SQUARE-ROOT LAW FOR THE CLEANING INTERVAL

Statement

A deposition chamber is cleaned after every m wafers. Let a clean with its associated steps cost a + b·m, and let the expected particle loss accumulated over the interval be c·m², with a > 0, b ≥ 0 and c > 0 independent of m. The mean cost per processed wafer is then

F(m) = a/m + b + c·m.

Over real m > 0 it has one minimum, at

m* = √(a/c), with F(m*) = b + 2√(a·c).

The proportional part b of the cleaning cost raises the minimum but does not move it. Over whole numbers of wafers, the minimum lies at the smallest positive integer m that satisfies m(m + 1) ≥ a/c. If equality holds there, m + 1 is equally good.

Premises and conventions

The chamber deposits SiO2 by PECVD. One cycle consists of seasoning, deposition on m wafers, a fluorine clean to endpoint, and a purge. All costs are expressed in seconds of chamber time.

1. The purge takes a time t_p and the seasoning a time t_s, both independent of m.

2. Seasoning leaves an SiO2 film of thickness h_s on the chamber wall. Each wafer run adds a thickness h. The film is uniform, and the clean removes it at a constant rate r until none is left.

3. Wafer number k after seasoning loses an expected fraction p_k of its value to particles. This fraction is proportional to the wall film added since seasoning, taken at the middle of the wafer's own deposition. That film is (k − 1/2)·h thick, so p_k = q·(k − 1/2), where q is a pure number.

4. A completely lost wafer is valued at V seconds of chamber time. V and q do not depend on m.

5. Every clean restores the same initial state, so all cycles obey the same cost formula.

6. Since p_k is a fraction, admissible intervals satisfy q·(m − 1/2) ≤ 1. The integer minimiser is taken to be admissible.

Costs that are the same for every wafer, such as the deposition time itself, are left out of F. Step 5 shows that they cannot change the optimum.

Proof

Step 1. Cost of the clean.
At the end of the interval the wall carries a film of thickness h_s + m·h. At the constant rate r its removal takes (h_s + m·h)/r. Adding the purge and the seasoning gives

t_p + t_s + (h_s + m·h)/r = a + b·m,

with

a = t_p + t_s + h_s/r and b = h/r.

The seasoning film enters a, because its thickness does not depend on the number of wafers.

Step 2. Particle loss.
The expected loss over the interval is the sum of V·p_k from k = 1 to m. The sum of k is m(m + 1)/2, and the sum of the m terms 1/2 is m/2. Hence

V·q·[m(m + 1)/2 − m/2] = V·q·m²/2 = c·m²,

with c = V·q/2.

Step 3. Mean cost per wafer.
One cycle costs a + b·m + c·m² and processes m wafers. Division by m gives

F(m) = a/m + b + c·m.

Step 4. The minimum over real m.
Treat m as a positive real variable. Since a = c·m*² by the definition of m*,

a/m + c·m = c·(m*² + m²)/m = 2c·m* + c·(m − m*)²/m.

Also c·m* = √(a·c). Therefore

F(m) = b + 2√(a·c) + c·(m − m*)²/m.

The last term is positive for every m > 0 other than m*, and it vanishes at m*. This proves both the position and the value of the minimum, and shows that it is unique.

Step 5. The role of b.
The derivative is F′(m) = −a/m² + c, which does not contain b. More generally, an additional cost d·m per cycle adds the constant d to F(m) at every m. It changes the minimum value by d and leaves m* in place.

This statement compares cases with equal a and c. A change in the removal rate r alters b = h/r, but it also alters the term h_s/r in a. The optimum then moves through a.

Step 6. The minimum over integers.
For a positive integer m,

F(m + 1) − F(m) = a/(m + 1) − a/m + c = c − a/[m(m + 1)].

One more wafer lowers the mean cost as long as m(m + 1) < a/c. It raises the mean cost when m(m + 1) > a/c. Because m(m + 1) increases with m, F(m + 1) ≥ F(m) holds from the first positive integer with m(m + 1) ≥ a/c onwards, and F falls at every step before it, if there is any. The smallest positive integer with m(m + 1) ≥ a/c is therefore a minimiser.

Adding 1/4 to both sides of this condition gives (m + 1/2)² ≥ a/c + 1/4. The minimiser is thus the smallest integer m that satisfies

m ≥ √(a/c + 1/4) − 1/2.

Call it m_opt.

Step 7. Unequal intervals bring no gain.
Suppose that successive complete intervals contain m_1, m_2, …, m_J wafers, and let M be their sum. The total cost is the sum of m_j·F(m_j), so the mean cost per wafer is

Σ (m_j/M)·F(m_j).

The weights m_j/M are positive and add up to 1. Each F(m_j) is at least F(m_opt), so the weighted mean is also at least F(m_opt). Repeating the interval m_opt attains this bound. This completes the proof.

Consequences

Balance. At m* the fixed cost a equals the accumulated particle loss c·m*². Each contributes √(a·c) to the mean cost per wafer.

Scaling. With c fixed, a fourfold fixed cost a doubles the optimum interval. With a fixed, a fourfold loss coefficient c halves it.

Departure from the optimum. Setting m = λ·m* gives

F(λ·m*) = b + √(a·c)·(λ + 1/λ).

An interval too long by a factor λ therefore costs as much per wafer as one too short by the same factor. For λ = 2 or λ = 1/2, the part of the cost above b is 5/4 of its minimum.

Numerical illustration: SiO2 PECVD with long purge and seasoning

All parameters of this model chamber are assumed:

purge time t_p = 480 s
seasoning time t_s = 300 s
seasoning film h_s = 200 nm
wall film per wafer h = 300 nm
removal rate r = 20 nm/s
value of a lost wafer V = 36000 s of chamber time
loss coefficient q = 10⁻⁴

Step 1 gives the cleaning coefficients:

a = t_p + t_s + h_s/r = 790 s
b = h/r = 15 s

Step 2 gives the loss coefficient:

c = V·q/2 = 1.80 s

The ratio a/c is 438.9, and its square root is m* = 20.95. The lower bound on the mean cost is

b + 2√(a·c) = 90.42 s per wafer.

For the integer optimum, the product m(m + 1) must reach a/c for the first time. It equals 420 at m = 20 and 462 at m = 21. The ratio a/c lies between these two values, so m_opt = 21 wafers.

Comparison with a shorter and a longer interval, in seconds per wafer:

m = 10: a/m = 79, b = 15, c·m = 18, F = 112.0
m = 21: a/m = 37.6, b = 15, c·m = 37.8, F = 90.42
m = 40: a/m = 19.8, b = 15, c·m = 72, F = 106.8

Rounding to whole wafers costs c·(m_opt − m*)²/m_opt = 2.2 × 10⁻⁴ s per wafer above the lower bound. The last wafer of the optimum interval has an expected loss fraction q·(m_opt − 1/2) = 0.00205, which is below 1 as premise 6 requires.

If the wall film per wafer doubled while q and all other parameters stayed fixed, b would rise to 30 s. The lower bound would rise to 105.4 s per wafer, and the optimum interval of this model chamber would remain 21 wafers.

Doubling b lifts the whole cost curve but leaves its minimum at m*, where the falling term a/m crosses the rising term c·m. The plot shows F(m) over real m for b = 15 s and b = 30 s, together with these two terms, with a = 790 s and c = 1.80 s held fixed.

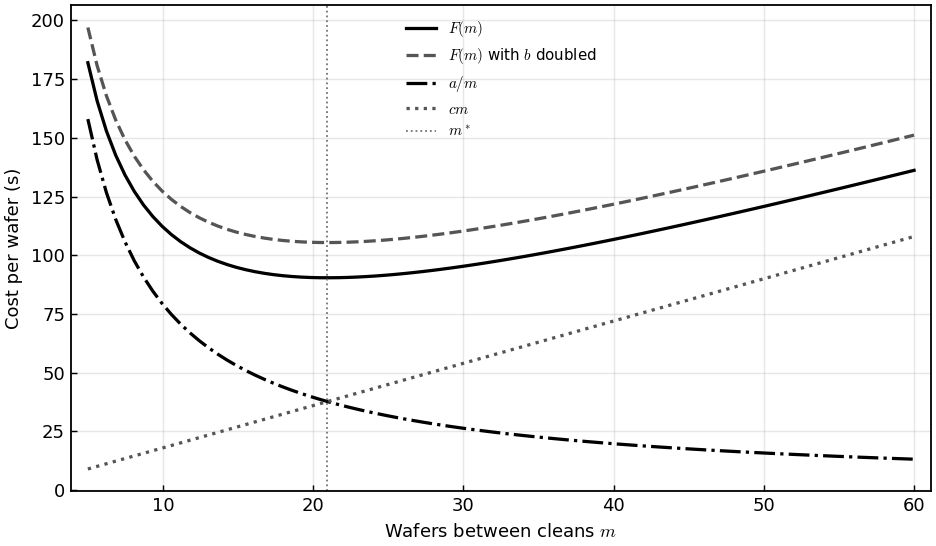

